# Crystallisation driving force with a hyperbolic excess heat capacity

The driving force for crystallising a phase-change memory cell is $\Delta G=G_{\rm liquid}-G_{\rm crystal}$, taken per mole of atoms at fixed pressure. We assume that both phases have the same composition and coexist at one melting temperature $T_m$, so that the enthalpy and entropy of melting obey $\Delta H_m=T_m\Delta S_m$. Holding both at these values gives the linear Turnbull estimate

$$\Delta G_{\rm T}=\Delta S_m(T_m-T).$$

## A model with one structural variable

Describe the liquid by one dimensionless variable $x$, zero at melting and negative for more ordered structures. Assume the excess enthalpy and entropy

$$h(x)=\Delta H_m+Kx,\qquad s(x)=\Delta S_m+\frac{K}{T_m}\left(1-e^{-x}\right),$$

with a constant molar energy $K>0$. Each further step of ordering releases the same enthalpy but costs more entropy. The excess free energy of structure $x$ is

$$\Phi(x,T)=h-Ts=\Delta G_{\rm T}+K\left[x+\frac{T}{T_m}\left(e^{-x}-1\right)\right].$$

A liquid in metastable equilibrium minimises $\Phi$. Since $\partial^2\Phi/\partial x^2=K(T/T_m)e^{-x}>0$, the condition $\partial\Phi/\partial x=0$ gives a single minimum,

$$x_{\rm eq}=\ln(T/T_m).$$

The excess heat capacity is therefore hyperbolic, $\Delta C_p=dh(x_{\rm eq})/dT=K/T$. Inserting $x_{\rm eq}$ into $\Phi$ gives

$$\boxed{\Delta G=\Delta S_m(T_m-T)-K\left[\ln\frac{T_m}{T}-1+\frac{T}{T_m}\right]}$$

The Turnbull estimate equals $\Phi(0,T)$: it describes a liquid that keeps its melting-point structure. For $0<T<T_m$ the minimum lies at $x_{\rm eq}<0$, so $\Delta G<\Delta G_{\rm T}$ at every undercooling.

## Comparison with the general statement

For any excess heat capacity, thermodynamics gives

$$\Delta H=\Delta H_m-\int_T^{T_m}\Delta C_p\,du,\qquad \Delta S=\Delta S_m-\int_T^{T_m}\frac{\Delta C_p}{u}\,du,$$

where $u$ is the running temperature. Hence

$$\Delta G=\Delta H-T\Delta S=\Delta G_{\rm T}-\int_T^{T_m}\Delta C_p(u)\left(1-\frac{T}{u}\right)du.$$

Any positive $\Delta C_p$ makes the integral positive and puts $\Delta G$ below the Turnbull line. For $\Delta C_p=K/u$ the integral is $K[\ln(T_m/T)-1+T/T_m]$, which reproduces the model's result.

The excess entropy is then $\Delta S=\Delta S_m-K(1/T-1/T_m)$. Because $d\Delta G/dT=-\Delta S$, the driving force peaks where $\Delta S$ vanishes, at the Kauzmann temperature

$$T_K=\frac{K}{\Delta S_m+K/T_m}.$$

## Numbers at deep undercooling

As a stand-in for Sb-rich AgInSbTe, take a model alloy with assumed values $T_m=$ 800 K, $\Delta S_m=$ 20 J/(mol K) and $K=$ 8 kJ/mol. The results belong to this model, not to the real alloy. All tabulated temperatures lie above $T_K=$ 267 K.

| $T$ (K) | $x_{\rm eq}$ | $\Delta G_{\rm T}$ (kJ/mol) | $\Delta G$ (kJ/mol) | $1-\Delta G/\Delta G_{\rm T}$ (%) |
|---|---|---|---|---|
| 700 | −0.134 | 2 | 1.93 | 3.4 |
| 550 | −0.375 | 5 | 4.50 | 10.0 |
| 400 | −0.693 | 8 | 6.45 | 19.3 |

In classical nucleation theory, at fixed interface energy and molar volume, the barrier scales as $\Delta G^{-2}$. At 400 K it is therefore 1.54 times the barrier obtained from the Turnbull estimate.

If the structure instead freezes into a glass at $T_f<T_m$, then $x$ stays at $x_f=\ln(T_f/T_m)$. Below $T_f$ we have $x_{\rm eq}<x_f<0$, and $\Phi$ rises with $x$ over this interval, so the glass lies between the relaxed liquid and the Turnbull line. For an assumed $T_f=$ 500 K, its driving force at 400 K is 6.64 kJ/mol, and structural relaxation lowers it towards 6.45 kJ/mol.

The driving force of the relaxed liquid bends away from the straight Turnbull line on cooling and peaks at $T_K=$ 267 K, as the figure shows for the model alloy with $T_m=$ 800 K, $\Delta S_m=$ 20 J/(mol K) and $K=$ 8 kJ/mol. A sample that freezes at $T_f=$ 500 K follows the liquid curve down to that temperature and then continues along its tangent, so the driving force of the glass keeps rising between the other two curves.

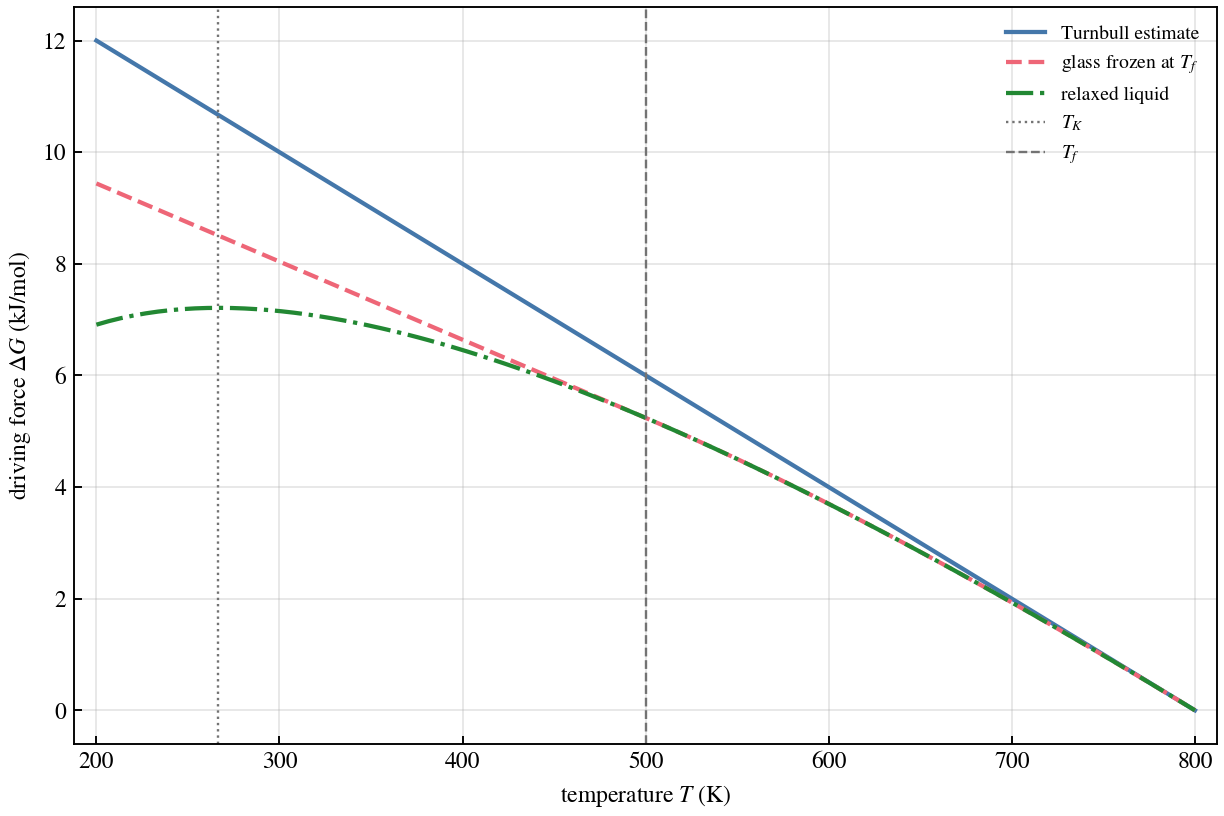

